Lecturer: A proton sits midway between the two electrodes of a capacitor with a 3 nm oxide. How does its image stabilisation respond to each of these changes, made one at a time?

A. The oxide is thinned to 2 nm, with the proton still midway.
B. The top electrode is withdrawn to infinity and oxide fills the space it leaves.
C. The proton moves to a quarter of the thickness from the bottom electrode.
D. A voltage of 1 V is applied to the top electrode, with the bottom one grounded.

The model has ideal, parallel metal planes of infinite extent, a point charge +e, and a uniform, isotropic, linear oxide with an assumed relative permittivity ε = 30. There is no other charge in the oxide. Before the changes, both planes are at zero potential.

Student: I need the starting value first. Two planes give two images, so I would double the one-plane energy.

Lecturer: Two images do not suffice. The image that clears one plane spoils the other, and needs an image of its own. With the proton at the origin and the planes at ±t/2, the complete row has charges (−1)ⁿe at positions nt, for all integers n. Reflection in either plane maps the row onto itself with the signs reversed, so both planes are at zero potential.

Student: That series converges only conditionally. I could reorder it and get another answer.

Lecturer: The planes fix the order. Cut the row at n = −N and n = N + 1, and it is antisymmetric about the upper plane. Cut it at −N − 1 and N, and it is antisymmetric about the lower one. The two cuts differ by end charges whose potential at any fixed point tends to zero as N grows. Both therefore have the same limit, which vanishes on both planes.

At the proton, the images give the potential

φ = −[2e/(4πε₀εt)] (1 − 1/2 + 1/3 − …) = −2e ln 2/(4πε₀εt).

This potential grows in proportion to the charge as the charge is built up, so the energy is eφ/2. The stabilisation, counted positive when the energy falls, is

S = e² ln 2/(4πε₀εt).

For our capacitor S = 11.1 meV. The reference is the same charge in unbounded oxide.

Student: And the charge-transition levels? Surely they all move by S.

Lecturer: Let the defect have charge Ze, and let its energy in bulk oxide be E(Z). The planes lower it by Z²S. The level (Z₁/Z₂) is the Fermi energy μ at which E(Z₁) + Z₁μ equals E(Z₂) + Z₂μ, so

μ = [E(Z₁) − E(Z₂)]/(Z₂ − Z₁).

Putting in −Z²S for each state gives the shift

Δμ = (Z₁ + Z₂)S.

I measure μ from the oxide band edge at the defect, keep that edge at its bulk position, and take the short-range part of E(Z) from bulk oxide. For hydrogen, (+/0) rises by S, (0/−) falls by S, and (+/−) stays put. Now predict the signs for A to D before you calculate.

Student: A: thinning brings every image closer by the same factor. The stabilisation grows, and (+/0) rises further.

Lecturer: Correct. Since S varies as 1/t, it is multiplied by 1.50. It becomes 16.6 meV, a gain of 5.55 meV, and (+/0) rises by that same gain.

Student: B: one electrode gone, half the stabilisation gone.

Lecturer: The sign is right, but test the size. What remains when one plane is left?

Student: One image of charge −e, at distance t from the proton. The energy is half the charge times its potential, so

S_B = e²/(8πε₀εt).

In units of e²/(4πε₀εt) that is 1/2. With two planes it was ln 2. So the ratio is 1/(2 ln 2), not 1/2.

Lecturer: And the reason is in the series. The two nearest images alone would contribute 1 in those units. The more distant ones reduce this to ln 2. Withdrawing a plane removes one attractive nearest image, but also the whole set of further images, whose net effect was repulsive. The stabilisation falls to 8.00 meV, a loss of 27.9 %, and (+/0) comes down by 3.09 meV.

Student: For C, I expect no change. The proton gets closer to one plane but further from the other, and the thickness is the same.

Lecturer: Put the proton at distance xt from the bottom plane and collect the images in neutral groups, n = 0, 1, 2, …. Each group has two opposite charges, at distances 2(n + x)t and 2(n + 1 − x)t, and two like charges, both at distance 2(n + 1)t. Hence

S(x) = [e²/(16πε₀εt)] Σ [1/(n + x) + 1/(n + 1 − x) − 2/(n + 1)].

The first two terms add up to (2n + 1)/[(n + x)(n + 1 − x)], and the denominator equals (n + 1/2)² − (x − 1/2)². What happens when x leaves 1/2?

Student: Every denominator shrinks, so every group contributes more. The gain from the nearer plane beats the loss from the other. The stabilisation increases, whichever way the proton moves.

Lecturer: So the midplane is where the stabilisation is smallest. Now the size, at x = 1/4. With the factor 1/4 taken into the sum, the result in units of e²/(4πε₀εt) is

Σ [1/(4n + 1) + 1/(4n + 3) − 2/(4n + 4)].

Subtract and add 1/(4n + 2) in each group. One part is

Σ [1/(4n + 1) − 1/(4n + 2) + 1/(4n + 3) − 1/(4n + 4)] = ln 2.

The other part is

Σ [1/(4n + 2) − 1/(4n + 4)] = (ln 2)/2.

Student: Together (3/2) ln 2. So S_C = 16.6 meV, a gain of 5.55 meV. That is the same as in A!

Lecturer: Yes: A multiplies S by 2/2 + 1/2 through the thickness, and C multiplies it by 3/2 through the position. The level (+/0) rises equally in both.

The two-plane curve for 3 nm is lowest at the midplane, and at x = 1/4 it has risen to the minimum of the curve for 2 nm, which the horizontal line marks. With the bottom plane alone, as in B, the stabilisation falls steadily with distance and has no minimum at x = 1/2. The curves show S against the proton's position x, in units of the thickness t, with ε = 30 and the planes at zero potential; for the single plane, t remains 3 nm as the unit of length.

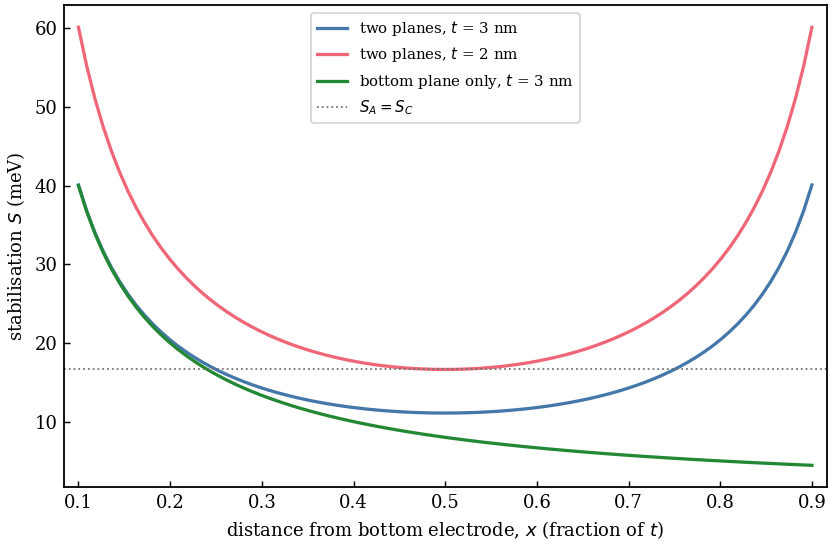

Student: Then D must win easily. The proton's energy changes by eV/2, which is 500 meV. The level cannot ignore that.

Lecturer: The energy does change by that amount, upwards, because the applied potential at the midplane is +V/2. But the equations are linear. The total potential is the image solution for grounded planes plus the potential of the biased capacitor without the proton. The image part, and hence S, is unchanged.

For the level, add ZeV/2 to each E(Z). The formula for μ then gives a shift of −eV/2 on an energy scale fixed to the bottom electrode. The oxide band edge at the midplane belongs to electrons, of charge −e, and also shifts by −eV/2.

Student: So measured from the local band edge, the level does not respond. Measured from the Fermi energy of the bottom electrode, it falls by eV/2.

Lecturer: Here are the four responses together, with the change in S equal to the change in the (+/0) level relative to the local band edge:

A. Thinner oxide: up by 5.55 meV.
B. One electrode withdrawn: down by 3.09 meV.
C. Proton at a quarter of the thickness: up by 5.55 meV.
D. Applied voltage: no change.

These values belong to the model with its assumed permittivity. The ratios S_A/S = 3/2, S_B/S = 1/(2 ln 2) and S_C/S = 3/2 do not contain ε, because it cancels.